# Growth lost by hydroxyl condensation during the purge

**Problem.** Hafnia is grown from $\mathrm{HfCl_4}$ and water at 350 °C. A purge of 10 s separates the water pulse from the metal pulse. Find the metal uptake lost because hydroxyls condense during this purge, and determine its scaling, limits and crossovers.

**Premises and conventions.**

- All coverages are numbers per area. Each water pulse removes all ligands and restores the hydroxyl coverage $c_0$.
- Condensation, $2\,\mathrm{OH}\to\mathrm{O}+\mathrm{H_2O}$, has $k c^2$ events per area and time. Each event consumes two hydroxyls. The water formed does not readsorb.
- In the metal pulse, $\mathrm{ML}_n$ adsorbs until the ligand coverage reaches a fixed value $L$. Every remaining hydroxyl releases one HL. Adsorption can also proceed without hydroxyls, and then all $n$ ligands stay on the surface.

**Model data.** The assumed parameters are $c_0=$ 5 nm⁻², $L=$ 3 nm⁻², $k=$ 0.004 nm² s⁻¹ at the growth temperature, an activation energy $E=$ 1 eV and a metal density in the film $\nu=$ 25 nm⁻³. The numerical results below belong to this model.

## (a) The loss

Separating $dc/dt=-2kc^2$ gives

$$\int_{c}^{c_0}\frac{dc'}{c'^2}=\frac1c-\frac1{c_0}=2kt,\qquad c(t)=\frac{c_0}{1+2kc_0t}.$$

Let $M$ be the metal uptake per area and cycle. The pulse brings $nM$ ligands, of which $c$ leave as HL and $L$ stay:

$$nM=L+c,\qquad M=\frac{L+c}{n}.$$

Without condensation the uptake is $M_0=(L+c_0)/n$. Since $L$ is fixed, the loss is

$$\boxed{\Delta M=M_0-M=\frac{c_0-c}{n}=\frac1n\,\frac{2kc_0^2t}{1+2kc_0t}}$$

## (b) Dimensional analysis

The quantities $\Delta M$, $c_0$ and $L$ have dimension length⁻², $k$ has length² time⁻¹, $t$ has time, and $n$ is a pure number. Six quantities and two independent dimensions leave four groups:

$$\frac{\Delta M}{c_0},\qquad \tau=2kc_0t,\qquad \lambda=\frac{L}{c_0},\qquad n.$$

Dimensions alone therefore allow $\Delta M=c_0\,\Phi(\tau,\lambda,n)$. The result of (a) fixes the function:

$$\Delta M=\frac{c_0}{n}f(\tau),\qquad f(\tau)=\frac{\tau}{1+\tau}.$$

The absolute loss does not depend on $\lambda$. The relative loss does:

$$r=\frac{\Delta M}{M_0}=\frac{f(\tau)}{1+\lambda}.$$

## (c) Small and large $\tau$

Expanding $f$ in $\tau$ and in $1/\tau$ gives

$$f=\tau(1-\tau+\dots)\quad(\tau\ll1),\qquad f=1-\frac1\tau+\dots\quad(\tau\gg1).$$

The errors follow by division by $f$:

| Approximation to $f$ | Ratio to $f$ |
|---|---|
| $\tau$ | $1+\tau$ |
| $\tau(1-\tau)$ | $1-\tau^2$ |
| $1$ | $1+1/\tau$ |
| $1-1/\tau$ | $1-1/\tau^2$ |

The leading terms $\tau$ and $1$ meet at $\tau=1$, where $f=1/2$. This is the crossover.

## (d) Each parameter in turn

In each item the other parameters are held fixed.

**Purge time $t$ and rate constant $k$.** They enter through the product $kt$:

$$\Delta M\simeq\frac{2kc_0^2t}{n}(1-2kc_0t)\quad\text{(small)},\qquad \Delta M\simeq\frac{c_0}{n}-\frac{1}{2nkt}\quad\text{(large)}.$$

The loss first grows linearly and then approaches $c_0/n$. The crossovers are $t^*=1/(2kc_0)$ and $k^*=1/(2c_0t)$.

**Initial coverage $c_0$.** The same two expressions now show a quadratic law at small $c_0$ and a linear law with a constant offset at large $c_0$. The crossover is $c_0^*=1/(2kt)$. The local exponent is

$$\frac{\partial\ln\Delta M}{\partial\ln c_0}=\frac{2+\tau}{1+\tau},$$

which falls from 2 to 1 and equals $3/2$ at the crossover. For large $c_0$ the surviving coverage tends to $1/(2kt)$, so the uptake loses its dependence on $c_0$:

$$M\to\frac1n\left(L+\frac1{2kt}\right).$$

**Ligand coverage $L$.** $\Delta M$ is independent of $L$, while the relative loss obeys

$$r\simeq f\left(1-\frac{L}{c_0}\right)\quad(L\ll c_0),\qquad r\simeq f\,\frac{c_0}{L}\left(1-\frac{c_0}{L}\right)\quad(L\gg c_0).$$

The leading terms meet at $L^*=c_0$.

**Ligand number $n$.** $M_0$, $M$ and $\Delta M$ all scale as $1/n$. This power law has no correction and no crossover, and $r$ is independent of $n$.

**Temperature $T$.** Take $k=k_\infty e^{-u}$ with $u=E/(k_BT)$ and constant $k_\infty$, and define $\tau_\infty=2k_\infty c_0t$. Then $\tau=\tau_\infty e^{-u}$, and

$$\Delta M\simeq\frac{c_0}{n}\tau_\infty e^{-u}\left(1-\tau_\infty e^{-u}\right)\quad(\tau_\infty e^{-u}\ll1),$$

$$\Delta M\simeq\frac{c_0}{n}\,\frac{\tau_\infty}{1+\tau_\infty}\left(1-\frac{u}{1+\tau_\infty}\right)\quad(u\to0).$$

The second line is the formal high-temperature limit of the model. For $\tau_\infty>1$ the condition $\tau=1$ gives $u^*=\ln\tau_\infty$. With $\tau_0$ the value of $\tau$ at the growth temperature $T_0$, this becomes

$$\frac1{T^*}=\frac1{T_0}+\frac{k_B}{E}\ln\tau_0 .$$

## (e) Numbers for the hafnia model

With $n=4$ and $t=$ 10 s, the control parameter is $\tau=$ 0.400, below the crossover. The hydroxyl coverage falls from 5 to 3.57 nm⁻². Hence

$$\Delta M=0.357\ \mathrm{nm^{-2}},\qquad M_0=2\ \mathrm{nm^{-2}},\qquad r=17.9\,\%.$$

Dividing by $\nu$ converts uptake to thickness. The growth per cycle falls from 0.0800 nm to 0.0657 nm, a loss of 0.0143 nm.

The linear law gives 0.500 nm⁻², too large by 40 %. With its first correction it gives 0.300 nm⁻², too small by 16 %.

The crossovers, each with the other parameters at their stated values, are:

| Parameter | Model value | Crossover |
|---|---|---|
| $t$ | 10 s | 25 s |
| $k$ | 0.004 nm² s⁻¹ | 0.0100 nm² s⁻¹ |
| $c_0$ | 5 nm⁻² | 12.5 nm⁻² |
| $L$ | 3 nm⁻² | 5 nm⁻² |
| $T$ | 350 °C | 382 °C |

Varying the purge alone shows both regimes:

| $t$ (s) | $\tau$ | $\Delta M$ (nm⁻²) | Linear law (nm⁻²) | Plateau $c_0/n$ (nm⁻²) |
|---|---|---|---|---|
| 1 | 0.0400 | 0.0481 | 0.0500 | 1.25 |
| 10 | 0.400 | 0.357 | 0.500 | 1.25 |
| 100 | 4 | 1 | 5 | 1.25 |
| 1000 | 40 | 1.22 | 50 | 1.25 |

At 1 s the linear law exceeds the loss by the fraction $\tau=$ 0.0400. At 1000 s the plateau exceeds it by the fraction $1/\tau=$ 0.0250.

At what purge time does the linear growth of the loss give way to the plateau? The plot shows $\Delta M$ against $t$ on logarithmic axes, with $c_0=$ 5 nm⁻², $k=$ 0.004 nm² s⁻¹ and $n=4$ held fixed. The linear law and the plateau meet at $t^*=$ 25 s, where the full result lies at half the plateau value as it bends from one to the other.

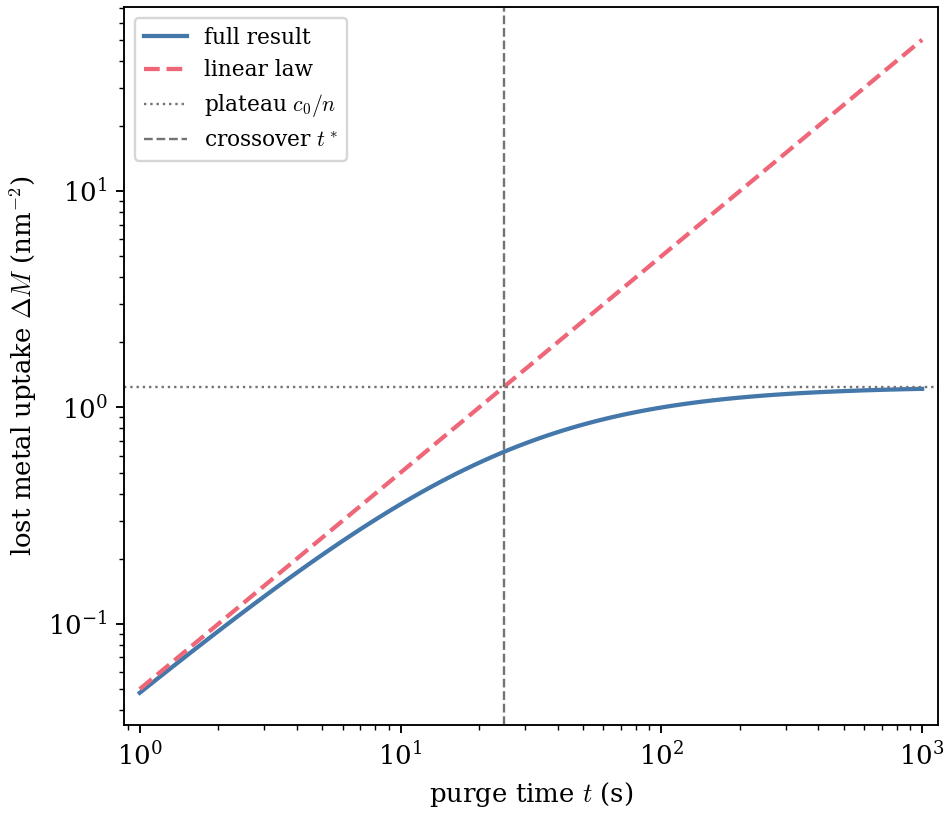

